\section*{Mass and permittivity of a hydrogenic donor from its quadrupole response}

\textbf{Problem.} A model donor binds one electron of isotropic mass $m$ in a medium of relative permittivity $\varepsilon$. With energies counted from the band edge,
\begin{equation}
H_0=-\frac{\hbar^2}{2m}\nabla^2-\frac{e^2}{4\pi\varepsilon_0\varepsilon r}.
\end{equation}
The perturbation $-FQ$, with $Q=r^2P_2(\cos\theta)$, changes the normalised ground state $\psi_0$ in first order by $F\chi$, where $\langle\psi_0|\chi\rangle=0$. A perturbation calculation at $F=0.1$ meV/nm$^2$ gives the second-order lowering of the energy, which defines $\alpha_q$, and the admixed weight:
\begin{equation}
\begin{aligned}
s&=\tfrac12\alpha_qF^2=(0.0675\pm0.0007)\ \text{meV},\\
w&=F^2\langle\chi|\chi\rangle=0.00221\pm0.00004.
\end{aligned}
\end{equation}
These data are made for the exercise. Their errors are independent standard deviations, and $F$ has none. Find $m$, $\varepsilon$ and their errors.

\textbf{1. First-order function.} Take as units of length and energy
\begin{equation}
a=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{me^2},\qquad
E_*=\frac{\hbar^2}{ma^2}=\frac{e^2}{4\pi\varepsilon_0\varepsilon a}.
\end{equation}
The donor then becomes the H atom, with $\psi_0=e^{-r}/\sqrt\pi$ and $E_0=-1/2$. Since $P_2$ averages to zero, the first-order energy vanishes and $(H_0-E_0)\chi=Q\psi_0$.

The two lowest $l=2$ Sturmians, $S_0=r^2P_2\psi_0$ and $S_1=(6-2r)S_0$, satisfy, by differentiation,
\begin{equation}
(H_0-E_0)S_k=\frac{k+2}{r}\,S_k,\qquad k=0,1.
\end{equation}
The source is $Q\psi_0=(3S_0-\tfrac12S_1)/r$, so these two functions solve the equation without truncation error:
\begin{equation}
\chi=\tfrac32S_0-\tfrac16S_1=\left(\frac{r^2}{2}+\frac{r^3}{3}\right)P_2\psi_0.
\end{equation}

\textbf{2. Polarisability and pseudostate.} The second-order energy is $-F^2\langle\psi_0|Q|\chi\rangle$. The angular mean of $P_2^2$ is $1/5$, and $\langle r^n\rangle=(n+2)!/2^{n+1}$ in the ground state. Hence
\begin{equation}
\begin{aligned}
\alpha_q&=\frac25\left(\frac{\langle r^4\rangle}{2}+\frac{\langle r^5\rangle}{3}\right)=15,\\
N=\langle\chi|\chi\rangle&=\frac15\left(\frac{\langle r^4\rangle}{4}+\frac{\langle r^5\rangle}{3}+\frac{\langle r^6\rangle}{9}\right)=\frac{107}{8}.
\end{aligned}
\end{equation}
The normalised pseudostate $\phi=\chi/\sqrt N$ has the excitation energy
\begin{equation}
\Delta=\langle\phi|H_0-E_0|\phi\rangle=\frac{\alpha_q}{2N}=\frac{60}{107},
\end{equation}
so its mean energy is $E_0+\Delta=13/214$, above the band edge. It carries all of $\alpha_q$, because $2|\langle\phi|Q|\psi_0\rangle|^2/\Delta=\alpha_q^2/(2N\Delta)=\alpha_q$.

\textbf{3. Inversion.} With units restored,
\begin{equation}
s=\frac{15}{2}\frac{F^2a^4}{E_*},\qquad w=\frac{107}{8}\frac{F^2a^4}{E_*^2}.
\end{equation}
The ratio of the data is the excitation energy of the pseudostate, $\Delta=s/w=30.5$ meV, and
\begin{equation}
\begin{aligned}
E_*&=\frac{107\,s}{60\,w}=54.5\ \text{meV},\\
a&=\left(\frac{107\,s^2}{450\,wF^2}\right)^{1/4}=2.65\ \text{nm}.
\end{aligned}
\end{equation}
The parameters follow from $m=\hbar^2/(E_*a^2)$ and $\varepsilon=e^2/(4\pi\varepsilon_0E_*a)$.

\textbf{4. Errors.} At fixed $F$, $m\propto s^{-2}w^{3/2}$ and $\varepsilon\propto s^{-3/2}w^{5/4}$. To first order in the data errors,
\begin{equation}
\frac{\delta m}{m}=-2\frac{\delta s}{s}+\frac32\frac{\delta w}{w},\qquad
\frac{\delta\varepsilon}{\varepsilon}=-\frac32\frac{\delta s}{s}+\frac54\frac{\delta w}{w}.
\end{equation}
Let $u$ denote a relative standard deviation, so that $u_s=1.04\,\%$ and $u_w=1.81\,\%$. Averaging the squares and the product of these relations, with $\delta s$ and $\delta w$ independent, gives the relative variances and covariance:
\begin{equation}
u_m^2=4u_s^2+\tfrac94u_w^2,\qquad
u_\varepsilon^2=\tfrac94u_s^2+\tfrac{25}{16}u_w^2,\qquad
C=3u_s^2+\tfrac{15}{8}u_w^2.
\end{equation}
With $m_e$ the free-electron mass, the result is
\begin{equation}
m/m_e=0.200\pm0.007,\qquad
\varepsilon=10.0\pm0.3,
\end{equation}
with correlation coefficient $C/(u_mu_\varepsilon)=0.999$.

Why are the errors of $m$ and $\varepsilon$ so strongly correlated? At $F=0.1$ meV/nm$^2$ each datum alone fixes only a curve, $\varepsilon_s\propto m^{5/6}$ from $s$ and $\varepsilon_w\propto m^{3/4}$ from $w$, and the plot shows the band that one standard deviation of each datum allows, as a relative departure from $\varepsilon_s(m)$. The exponents differ by only $1/12$, so the two narrow bands overlap over a long range of $m$, in which $\varepsilon$ must rise with $m$, staying close to $\varepsilon_s(m)$.

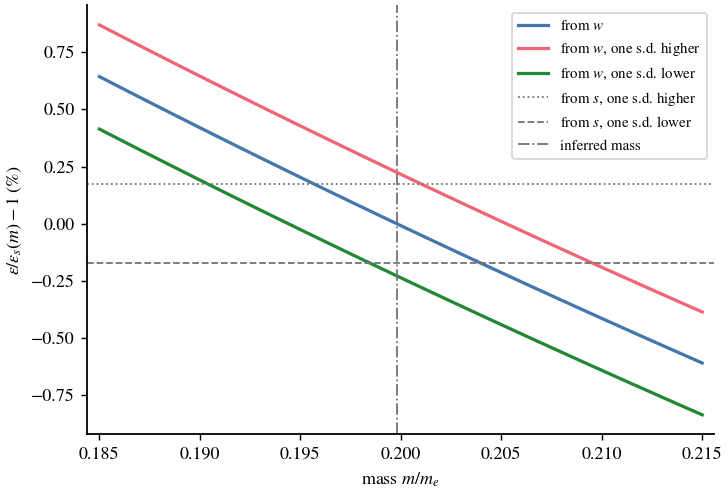

The binding energy $E_*/2=27.2$ meV is proportional to $m/\varepsilon^2$, so its relative variance is
\begin{equation}
u_E^2=u_m^2+4u_\varepsilon^2-4C=u_s^2+u_w^2.
\end{equation}
This gives $u_E=2.1\,\%$; omitting the covariance would overstate it as $6.5\,\%$.